# Remote Coulomb scattering by electrons trapped in a SONOS nitride

## Problem

A model SONOS cell is held at 10 K. Its channel is a two-dimensional electron gas of density $n$ = 10¹³ cm$^{-2}$. The tunnel oxide is 6 nm thick, the nitride behind it 6 nm. Programming has left $N_c$ = 5 × 10¹² trapped electrons per cm$^2$ in the nitride.

Assumed model parameters:

- valley degeneracy $g_v$ = 2, spin degeneracy 2
- isotropic in-plane mass $m$ = 0.2 $m_e$
- relative permittivity 12 for the semiconductor, and 5 for the whole insulating stack

Find the mobility limited by the trapped charge

1. for all charge in a sheet at mid-nitride, in the limit of strong screening and large $k_Fd$;
2. for the same charge spread evenly through the nitride, in the same limit;
3. for both cases at the actual screening and $k_F$.

**Premises.** The channel has zero thickness and lies at the semiconductor–oxide interface. Semiconductor ($\varepsilon_1$) and insulator ($\varepsilon_2$) fill half-spaces, so the gate is left out. Permittivities $\varepsilon_1,\varepsilon_2$ are absolute (SI), and $e>0$. Trapped electrons sit at random, uncorrelated positions. Scattering is elastic, within one valley, and taken in the Born approximation. Screening is linear Thomas–Fermi at zero temperature.

## Solution

### Step 1: the gas

Counting states gives $n=g_vk_F^2/(2\pi)$, so

$$k_F=\sqrt{2\pi n/g_v},\qquad D=\frac{dn}{dE_F}=\frac{g_v m}{\pi\hbar^2}.$$

- $k_F$ = 0.560 nm$^{-1}$
- $E_F=n/D$ = 59.8 meV, against $k_BT$ = 0.862 meV

Since $E_F$ exceeds $50\,k_BT$, the scattering rate is evaluated at the Fermi energy.

### Step 2: screened potential of one trapped electron

Put the channel at $z=0$, the insulator at $z>0$ and the charge $-e$ at $z=d$. For in-plane wavevector $q$ the electrostatic potential is

$$\phi=-\frac{e}{2\varepsilon_2q}e^{-q|z-d|}+Be^{-qz}\ (z>0),\qquad \phi=Ce^{qz}\ (z<0).$$

A constant electrochemical potential makes the electron density respond by $\delta n=De\,\phi(0)$. The channel therefore carries the induced charge $-e^2D\,C$. Continuity of $\phi$ and the jump of the displacement field at $z=0$ give

$$\left[(\varepsilon_1+\varepsilon_2)q+e^2D\right]C=-e\,e^{-qd}.$$

The potential energy of a channel electron is $V=-eC$:

$$V(q)=\frac{e^2e^{-qd}}{(\varepsilon_1+\varepsilon_2)(q+q_s)},\qquad q_s=\frac{e^2D}{\varepsilon_1+\varepsilon_2}.$$

Here $q_s$ = 1.78 nm$^{-1}$. Because $e^2/[(\varepsilon_1+\varepsilon_2)q_s]=1/D$,

$$V(q)=\frac{1}{D}\,\frac{e^{-qd}}{1+q/q_s}.$$

Unit check: $1/D$ is energy × area, as a two-dimensional Fourier transform of an energy must be.

### Step 3: momentum relaxation rate

Uncorrelated scatterers add their rates. The golden rule, weighted with $1-\cos\theta$, reads

$$\frac1\tau=N_c\frac{2\pi}{\hbar}\int\frac{d^2k'}{(2\pi)^2}|V(q)|^2(1-\cos\theta)\,\delta(E_k-E_{k'}).$$

The radial integral gives $m/\hbar^2$. On the Fermi circle $q=2k_F\sin(\theta/2)$. With $\varphi=\theta/2$ and $D$ inserted,

$$\frac1\tau=\frac{\pi\hbar N_c}{g_v^2m}J,\qquad J=4\int_0^{\pi/2}\frac{\sin^2\!\varphi\;e^{-4k_Fd\sin\varphi}}{(1+2k_F\sin\varphi/q_s)^2}\,d\varphi .$$

Hence, from $\mu=e\tau/m$,

$$\mu=\frac{e\,g_v^2}{\pi\hbar N_c\,J}.$$

### Step 4: the limit

Let $k_Fd\gg1$ and $q_sd\gg1$. The exponential confines the integral to small $\varphi$, where $q\sim1/d$. Then $\sin\varphi\to\varphi$, the screening denominator goes to 1, and the upper bound may go to infinity:

$$J\to4\int_0^\infty\varphi^2e^{-4k_Fd\varphi}\,d\varphi=\frac{1}{8(k_Fd)^3}.$$

$$\boxed{\mu=\frac{8e\,g_v^2(k_Fd)^3}{\pi\hbar N_c}}$$

Mass and permittivities have cancelled. At fixed $N_c$ and $g_v$, $\mu\propto n^{3/2}d^3$.

### Part 1: sheet at mid-nitride

- $d$ = 6 nm + 6 nm / 2 = 9.00 nm
- $k_Fd$ = 5.04, $q_sd$ = 16.0
- $e/(\hbar N_c)$ = 304 cm$^2$/(V s), since C/(J s m$^{-2}$) = m$^2$/(V s)

$$\mu_{\rm sheet}=\frac{8g_v^2(k_Fd)^3}{\pi}\,\frac{e}{\hbar N_c}$$

$\mu_{\rm sheet}$ = **3.97 × 10⁵ cm$^2$/(V s)**.

### Part 2: charge spread through the nitride

The nitride extends from $d_1$ = 6.00 nm to $d_2$ = 12.0 nm. A slice $dz$ holds $N_c\,dz/(d_2-d_1)$ electrons per area. Rates add, so $d^{-3}$ is replaced by its average:

$$\frac{1}{d_2-d_1}\int_{d_1}^{d_2}\frac{dz}{z^3}=\frac{d_1+d_2}{2d_1^2d_2^2},$$

$$\mu_{\rm spread}=\frac{16e\,g_v^2k_F^3d_1^2d_2^2}{\pi\hbar N_c(d_1+d_2)}.$$

$\mu_{\rm spread}$ = **3.14 × 10⁵ cm$^2$/(V s)**, which is 0.790 of the sheet value. The half of the nitride nearer the channel causes a fraction

$$\frac{d_1^{-2}-d^{-2}}{d_1^{-2}-d_2^{-2}}$$

of the rate, here 0.741.

### Part 3: actual screening and $k_F$

For the sheet, integrate $J$ of Step 3 numerically. For the spread charge, first average the exponential over depth:

$$e^{-4k_Fd\sin\varphi}\ \to\ \frac{e^{-4k_Fd_1\sin\varphi}-e^{-4k_Fd_2\sin\varphi}}{4k_F(d_2-d_1)\sin\varphi}.$$

| Charge | $\mu$ in the limit, cm$^2$/(V s) | $\mu$ from full $J$, cm$^2$/(V s) | Full / limit |
|---|---|---|---|
| Sheet | 3.97 × 10⁵ | 4.65 × 10⁵ | 1.17 |
| Spread | 3.14 × 10⁵ | 3.75 × 10⁵ | 1.19 |

For the sheet the two corrections separate:

- Finite $k_Fd$ alone multiplies $J$ by 1.016.
- Keeping $q$ beside $q_s$ multiplies it by a further 0.8404.

The second factor outweighs the first, so the full mobility lies above the limit. Spreading the charge lowers the mobility in both columns.

How does the error of the limit depend on the thickness of the tunnel oxide? The plot shows the mobility from the full $J$ divided by its limit for both charge distributions, with the nitride kept 6 nm thick, $n$ = 10¹³ cm$^{-2}$ and the other model parameters unchanged. Both ratios fall towards 1 as the oxide thickens, and the spread charge, part of which lies closer to the channel, shows the larger deviation.

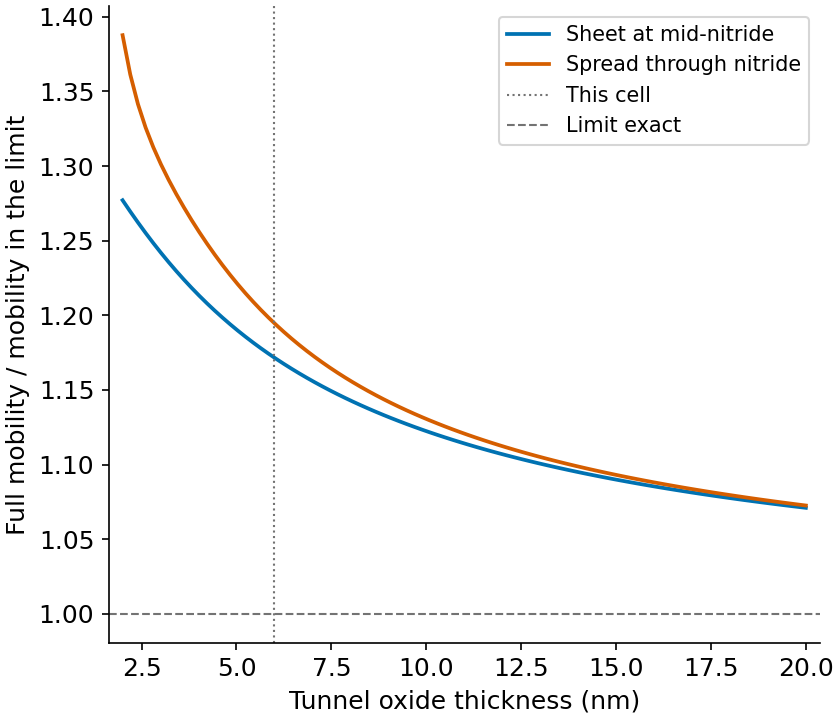

